Question: Why do two scattering mechanisms give at least the sum of their resistivities?

I am modelling a copper interconnect line. I split its carriers into two groups that conduct in parallel, "neck" and "belly", and each group is scattered by phonons and by impurities. When I add the scattering rates within each group and then add the two conductivities, the resistivity comes out above the sum of the phonon-only and impurity-only values. Is there a general proof that the deviation from Matthiessen's rule has this sign, and when does it vanish? I would like two proofs that do not lean on each other.

Answer

The general statement is Kohler's inequality. If the collision operators P₁ and P₂ add, then

ρ(P₁ + P₂) ≥ ρ(P₁) + ρ(P₂),

with equality if and only if the deviation functions of the two separate Boltzmann problems are proportional to each other.

CONVENTIONS

Let k label the electron states, spin included, and let V be the volume. Write the distribution as f = f₀ + φw, where w = −∂f₀/∂ε > 0, and define ⟨a|b⟩ = (1/V) Σₖ aₖbₖ for real functions. The field points along x, a principal axis of the conductivity tensor for each operator used here. With carrier charge q and velocity v along x, the linearised steady Boltzmann equation for unit field is

Pφ = X, with X = qvw.

The collision term is −Pφ. The current density for unit field is ⟨φ|X⟩, so

σ = 1/ρ = ⟨φ|X⟩, where φ solves Pφ = X.

Three premises hold throughout:
• P₁ and P₂ are symmetric.
• Both are unchanged under k → −k. Since X is odd in k, we can work with odd functions alone. This removes the constant φ, which particle-conserving collisions do not relax.
• On the odd functions both operators are positive definite, and X ≠ 0.

Write φ₁, φ₂ and φ₁₂ for the solutions with P₁, P₂ and P₁ + P₂, and ρ₁, ρ₂ and ρ₁₂ for the resistivities.

FIRST DERIVATION: A TRIAL FUNCTION

Step 1. Let P be any of the three operators and φ₀ its solution, Pφ₀ = X. For a trial function φ with ⟨φ|X⟩ ≠ 0, symmetry gives ⟨φ|X⟩ = ⟨φ|P|φ₀⟩. Since P is positive definite, ⟨a|P|b⟩ is an inner product, and the Cauchy–Schwarz inequality reads

⟨φ|X⟩² ≤ ⟨φ|P|φ⟩ ⟨φ₀|P|φ₀⟩.

The last factor is ⟨φ₀|X⟩ = 1/ρ(P). Hence

F(P, φ) ≡ ⟨φ|P|φ⟩ / ⟨φ|X⟩² ≥ ρ(P),

with equality if and only if φ is proportional to φ₀.

Step 2. Insert φ₁₂. For the combined operator it gives the minimum. The numerator of F is linear in P and the denominator does not contain P, so

ρ₁₂ = F(P₁ + P₂, φ₁₂) = F(P₁, φ₁₂) + F(P₂, φ₁₂).

Step 3. Apply Step 1 to each term: F(P₁, φ₁₂) ≥ ρ₁ and F(P₂, φ₁₂) ≥ ρ₂. Adding them gives ρ₁₂ ≥ ρ₁ + ρ₂.

Step 4. Equality needs both bounds to be met, so φ₁₂ is proportional to φ₁ and to φ₂, and these are proportional to each other. Conversely, let φ₂ = cφ₁. Then c > 0, because ⟨φ₁|X⟩ and ⟨φ₂|X⟩ are both positive. From P₂φ₁ = X/c we get (P₁ + P₂)φ₁ = (1 + 1/c)X, so φ₁₂ is proportional to φ₁ and both bounds are met.

In words: the combined problem has to use one compromise function for both mechanisms, while each separate problem may use its own best function.

SECOND DERIVATION: PARALLEL CHANNELS

This route uses no trial function. Take a finite set of states, so that the operators are matrices.

Step 1. The matrix P₁^(−1/2) P₂ P₁^(−1/2) is symmetric and positive definite. Let eⱼ be its orthonormal eigenvectors and λⱼ > 0 its eigenvalues, and put uⱼ = P₁^(−1/2) eⱼ. Then

⟨uᵢ|P₁|uⱼ⟩ = δᵢⱼ and ⟨uᵢ|P₂|uⱼ⟩ = λⱼδᵢⱼ.

Step 2. Expand φ = Σⱼ cⱼuⱼ and set xⱼ = ⟨uⱼ|X⟩. Projecting each Boltzmann equation on uⱼ gives cⱼ = xⱼ for P₁, cⱼ = xⱼ/λⱼ for P₂, and cⱼ = xⱼ/(1 + λⱼ) for the sum. With σ = Σⱼ cⱼxⱼ,

1/ρ₁ = Σⱼ xⱼ²
1/ρ₂ = Σⱼ xⱼ²/λⱼ
1/ρ₁₂ = Σⱼ xⱼ²/(1 + λⱼ).

Each j is a channel in parallel with the others, and inside it the two mechanisms act in series.

Step 3. Define yⱼ = 1/λⱼ and the weights wⱼ = ρ₁xⱼ², which sum to 1. The weighted mean of yⱼ is ȳ = ρ₁/ρ₂, and

ρ₁/ρ₁₂ = Σⱼ wⱼ yⱼ/(1 + yⱼ).

Step 4. Direct algebra gives

y/(1 + y) = ȳ/(1 + ȳ) + (y − ȳ)/(1 + ȳ)² − (y − ȳ)²/[(1 + y)(1 + ȳ)²].

On averaging, the linear term drops out. Since ȳ/(1 + ȳ) = ρ₁/(ρ₁ + ρ₂),

1/ρ₁₂ = 1/(ρ₁ + ρ₂) − (1/ρ₁) Σⱼ wⱼ(yⱼ − ȳ)²/[(1 + yⱼ)(1 + ȳ)²].

The subtracted sum is not negative, so ρ₁₂ ≥ ρ₁ + ρ₂.

Step 5. The sum vanishes if and only if yⱼ = ȳ in every channel with xⱼ ≠ 0. Since φ₁ = Σⱼ xⱼuⱼ and φ₂ = Σⱼ xⱼyⱼuⱼ, this is the condition φ₂ = ȳφ₁, the same as before.

YOUR NECK AND BELLY GROUPS

Let mechanism 1 be phonons and mechanism 2 impurities. Each relaxes group g (n for neck, b for belly) with its own time τ₁g or τ₂g, and there is no scattering between groups. The channels are then the groups themselves. A parabolic group with carrier density N_g and mass m contributes D_gτ_g to σ, where D_g = N_g q²/m. With rates r_g = 1/τ₁g and s_g = 1/τ₂g,

ρ₁ = 1/(Dₙ/rₙ + D_b/r_b)
ρ₂ = 1/(Dₙ/sₙ + D_b/s_b)
ρ₁₂ = 1/[Dₙ/(rₙ + sₙ) + D_b/(r_b + s_b)].

Put A = Dₙr_b + D_brₙ and B = Dₙs_b + D_bsₙ. Subtraction gives

ρ₁₂ − ρ₁ − ρ₂ = DₙD_b (rₙs_b − r_bsₙ)² / [AB(A + B)].

The excess vanishes if and only if rₙ/r_b = sₙ/s_b, that is, if both mechanisms have the same neck-to-belly ratio of rates.

For a numerical case, all parameters are assumed and define a model line:
• densities: neck 2 × 10²² cm⁻³, belly 6 × 10²² cm⁻³, both with the free-electron mass
• phonon times: neck 10 fs, belly 30 fs
• impurity times: neck 90 fs, belly 30 fs

The results are:
• phonons alone: ρ₁ = 1.77 × 10⁻⁸ Ω m
• impurities alone: ρ₂ = 9.86 × 10⁻⁹ Ω m
• sum: ρ₁ + ρ₂ = 2.76 × 10⁻⁸ Ω m
• both together: ρ₁₂ = 3.29 × 10⁻⁸ Ω m

The model resistivity lies 19.0 % above the sum.

The resistivity ρ₁₂ with both mechanisms is compared with the sum ρ₁ + ρ₂ as the neck impurity time τ₂ₙ varies, with the densities and the other three times held at the values listed above. The two curves touch at τ₂ₙ = 10.0 fs, where both mechanisms have the same neck-to-belly ratio of rates, and ρ₁₂ lies above the sum on either side.

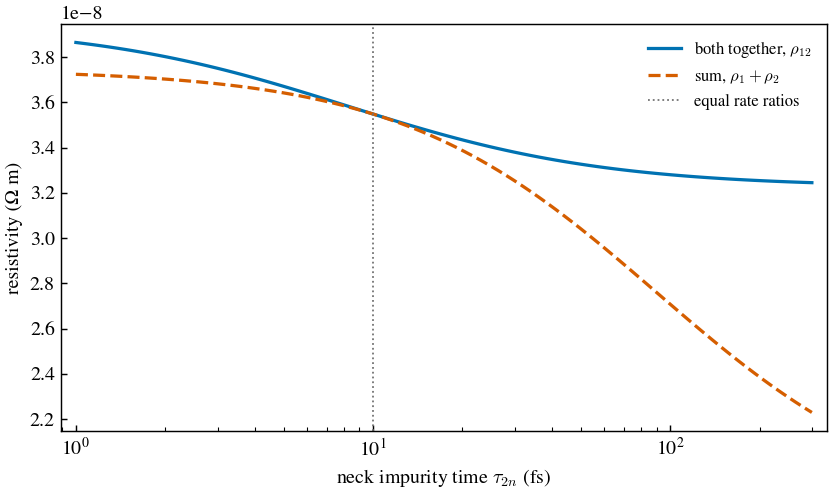

The first derivation splits ρ₁₂ into F(P₁, φ₁₂) = 1.86 × 10⁻⁸ Ω m and F(P₂, φ₁₂) = 1.42 × 10⁻⁸ Ω m, each larger than the corresponding separate resistivity. The second traces the excess to the spread of y = τ₂g/τ₁g, which is 9.00 for the neck and 1.00 for the belly, with weighted mean 1.80.

WHAT EACH ROUTE ASSUMES

Both routes assume linear response, additive collision operators, and the three premises listed under the conventions. Both also keep X the same in all three problems: adding the second mechanism must leave the velocities, the occupations f₀ and the set of states unchanged.

The trial-function route further assumes that φ₁, φ₂ and φ₁₂ exist with finite ⟨φ|P|φ⟩ for the operators that act on them. It does not need a finite number of states or a common set of channels. It yields the sign and the equality condition, but no closed expression for the excess.

The parallel-channel route further assumes a finite set of states, so that the symmetric matrix in its Step 1 has a complete set of eigenvectors. In return it gives the deviation itself, as a weighted spread of yⱼ.

The two-group formula adds premises of its own: one relaxation time per group and mechanism, and no scattering between neck and belly. The general inequality needs neither, so scattering between the groups cannot reverse its sign as long as the shared premises hold.